Notes: the intermediate scale between a quasineutral plasma and its sheath

Aim. I want the length over which a cold-ion plasma solution passes into a collisionless sheath when the Debye length is small, and the equation that holds there. I then repeat the scaling for a kinetic model with ions born at rest.

1. Premises and conventions

The problem is steady and planar, and x increases toward an absorbing wall. Electrons are in Boltzmann equilibrium at temperature Te. Ions are singly charged, of mass m, and described by one velocity u(x) > 0. The neutrals are at rest. An ion undergoes charge exchange at the rate u/L with constant L, and each event replaces it by an ion at rest. In the fluid closure the mean momentum lost per ion and unit time is therefore m u²/L. I put no ionisation into the region treated, so the ion flux J is constant.

I write c = √(kTe/m) and n_s = J/c. The potential φ is zero where the electron density equals n_s. The Debye length is λ_D = √(ε₀kTe/(e²n_s)). The dimensionless variables are

s = x/L, χ = −eφ/kTe, v = u/c, K = v²/2, ε = λ_D/L.

Primes denote d/ds in sections 1 and 2. Momentum balance m u du/dx = −e dφ/dx − m u²/L, divided by kTe/L, gives

K′ = χ′ − v². (1)

The densities in units of n_s are 1/v for ions and exp(−χ) for electrons, so Poisson's equation reads

ε²χ″ = 1/v − exp(−χ). (2)

2. Plasma solution, ε = 0

Equation (2) reduces to χ = ln v. Inserting this in (1) gives v v′ = v′/v − v², hence

ds/dv = (1 − v²)/v³.

I integrate and put s = 0 at v = 1:

s = 1/2 − 1/(2v²) − ln v. (3)

With v = 1 + δ, expansion gives s = −δ² + O(δ³). On the subsonic branch, near s = 0,

χ ≈ −√(−s). (4)

The field χ′ diverges there, so the left side of (2) cannot be dropped near s = 0.

The divergence of χ′ comes from the maximum of s in (3), seen here by plotting s against χ = ln v for ε = 0, together with (4) in the form s = −χ². The tangent is horizontal at v = 1, where the subsonic branch (χ < 0) meets the supersonic one, and neither branch continues to s > 0. The parabola follows (3) close to the maximum and lies above it farther out on the subsonic side.

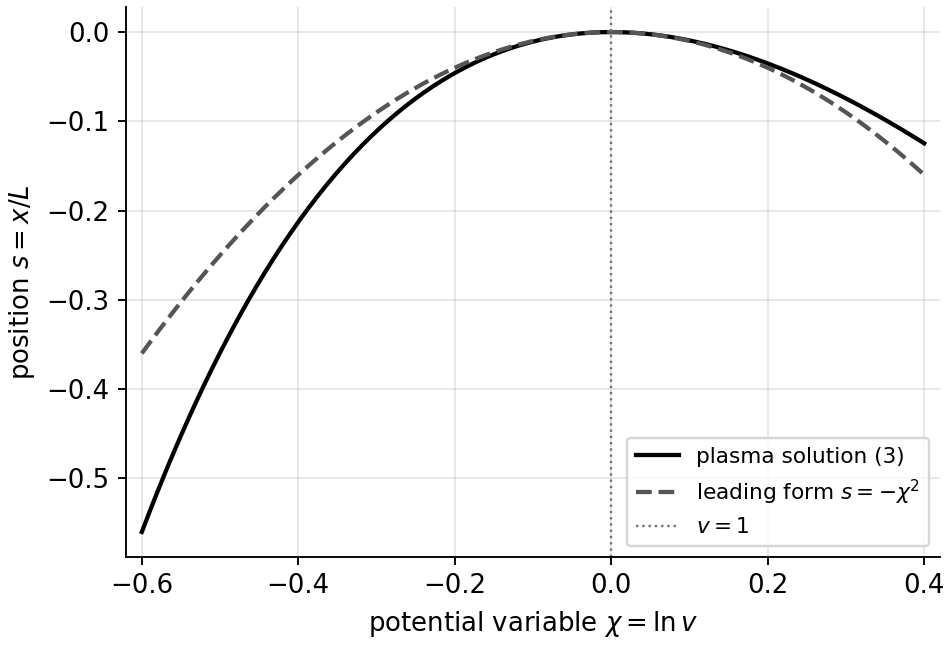

3. Sheath solution

Now I use ζ = x/λ_D and let ε → 0 at fixed ζ. The friction term in (1) becomes εv² and drops out, so K = 1/2 + χ for a sheath entered at v = 1, χ = 0. Then

d²χ/dζ² = (1 + 2χ)^(−1/2) − exp(−χ) = χ² + O(χ³). (5)

The constant and linear terms cancel. The solution that decays toward the plasma behaves as

χ ≈ 6/(ζ₀ − ζ)². (6)

Check: the second derivative of 6/(ζ₀ − ζ)² is 36/(ζ₀ − ζ)⁴, which is its square.

4. The equation in between

Both χ and s are small here, so v² = 1 + O(χ, s), and (1) integrates to

K − χ = 1/2 − s + higher order. (7)

The constant follows from matching: on the plasma solution K − χ = v²/2 − ln v = 1/2 + δ² + …, and δ² = −s to this order.

Hence 1/v = (1 + 2χ − 2s)^(−1/2). I count s as of order χ², as (4) demands. To second order,

1/v = 1 − χ + s + (3/2)χ²,
exp(−χ) = 1 − χ + χ²/2.

Equation (2) becomes

ε²χ″ = χ² + s. (8)

I set χ = ε^a w and s = ε^b X. The three terms carry the powers 2 + a − 2b, 2a and b. Equating them gives b = 2a and a + 2b = 2, so a = 2/5 and b = 4/5. What remains is the Painlevé I equation

d²w/dX² = w² + X. (9)

The neglected terms in the charge are of order ε^(6/5), against ε^(4/5) for those kept. The scales are

length: ℓ = ε^(4/5) L = λ_D^(4/5) L^(1/5),
potential: ε^(2/5) kTe/e,
field: ε^(2/5) kTe/(eℓ) = ε^(3/5) kTe/(eλ_D).

5. Does (9) join the two sides?

Plasma side. For X → −∞, (4) requires w ≈ −√(−X). Inserting this in w″ and balancing the next term gives

w = −√(−X) − 1/(8X²) + … (10)

A small perturbation q of this branch obeys q″ = −2√(−X) q, which is oscillatory. The plasma solution (3) contains no such standing wave, so I set both wave amplitudes to zero. These two conditions fix the two constants of (9).

Sheath side. From (9), w″ ≥ X, so w stays bounded below on any finite interval. Either w diverges upward at a finite X, or it continues to large positive X, where w″ ≥ X makes w and w′ positive. In the second case w″ ≥ w² from there on. Multiplying by w′ and integrating gives w′² ≥ (2/3)w³ + constant. Since ∫dw/w^(3/2) converges at large w, w diverges at a finite X₀ in this case too. Near X₀ the term X is bounded, so w′² ≈ (2/3)w³, which integrates to

w ≈ 6/(X₀ − X)². (11)

In the original variables this is χ ≈ 6ε²/(s₀ − s)² = 6λ_D²/(x₀ − x)², which is (6). The two solutions are joined over the length ℓ.

6. The kinetic Tonks–Langmuir problem

I change the ion model. Ions are created at rest at a uniform rate S per volume and fall freely, without collisions, from a symmetry plane at x = 0. Here χ = 0 and the electron density is n₀ at that plane, χ increases monotonically toward the wall, L = n₀c/S, and λ_D is formed with n₀. An ion born at χ₁ has speed c√(2(χ − χ₁)) at χ. In units of n₀ the ion density is

n_i(χ) = ∫₀^χ (ds/dχ₁) dχ₁/√(2(χ − χ₁)). (12)

Let s_p(χ) be the function that makes (12) equal to exp(−χ). I claim

s_p = (2√2/π) D(√χ), D(y) = exp(−y²) ∫₀^y exp(t²) dt. (13)

Proof: D′(y) = 1 − 2yD(y) = Σ (−2)^k y^(2k)/(2k − 1)!!, with k from 0 and (−1)!! = 1. With χ₁ = χ sin²θ, (12) becomes (2/π)∫D′(√χ sin θ)dθ from 0 to π/2. The mean of sin^(2k)θ is (2k − 1)!!/(2^k k!), so the sum is Σ(−χ)^k/k! = exp(−χ).

The function s_p has a maximum s_m where D′ = 0, at χ_m = 0.854. There D″ = −2D = −1/√χ_m, so

s_p ≈ s_m − b(χ − χ_m)², b = √2/(4π χ_m^(3/2)) = 0.143. (14)

The plasma solution ends at s_m. Beyond χ_m I use (13) as a comparison function, since it still satisfies the integral identity. Subtracting that identity from (12) gives Poisson's equation as

ε² d²χ/ds² = ∫₀^χ [d(s − s_p)/dχ₁] dχ₁/√(2(χ − χ₁)). (15)

Near the maximum I set χ − χ_m = ε^a W and s − s_m = ε^b′ X. Equation (14) requires b′ = 2a. The left side of (15) scales with the power 2 + a − 2b′ and the right side with b′ − a/2. Therefore a = 4/9 and b′ = 8/9, and

d²W/dX² = ∫ [dX/dW₁ + 2bW₁] dW₁/√(2(W − W₁)), (16)

with W₁ from −∞ to W. Matching to the plasma makes the bracket vanish as W₁ → −∞. The kinetic length is thus λ_D^(8/9) L^(1/9), with potential range ε^(4/9) kTe/e.

On the sheath side dX/dW₁ → 0, and the integral grows as (4√2/3) b W^(3/2). Then W varies as (X₀ − X)^(−4), so χ − χ_m varies as (λ_D/(x₀ − x))⁴. This depends on λ_D without L, as a sheath solution must.

7. Illustration: a nitrogen glow with L the charge-exchange length

I use the fluid result of section 4 for a model glow at 10 Pa. The assumed parameters are a gas temperature of 300 K, a charge-exchange cross-section of 4 × 10⁻¹⁹ m², kTe = 3 eV and n_s = 10¹⁷ m⁻³.

The ideal-gas density is n_g = p/(kT) = 2.41 × 10²¹ m⁻³, with T the gas temperature. Then

L = 1/(n_g σ) = 1.04 mm,
λ_D = 0.0407 mm,
ε = 0.0393.

The transition scales follow:

ℓ = λ_D^(4/5) L^(1/5) = 0.0778 mm,
ε^(2/5) kTe/e = 0.822 V,
ε^(3/5) kTe/(eλ_D) = 1.06 × 10⁴ V/m.

The transition length lies between the other two, λ_D < ℓ < L. As a check through Poisson's equation, the charge density ε₀(ε^(2/5)kTe/e)/ℓ² is a fraction 0.0751 of e n_s, which equals ε^(4/5) = ℓ/L.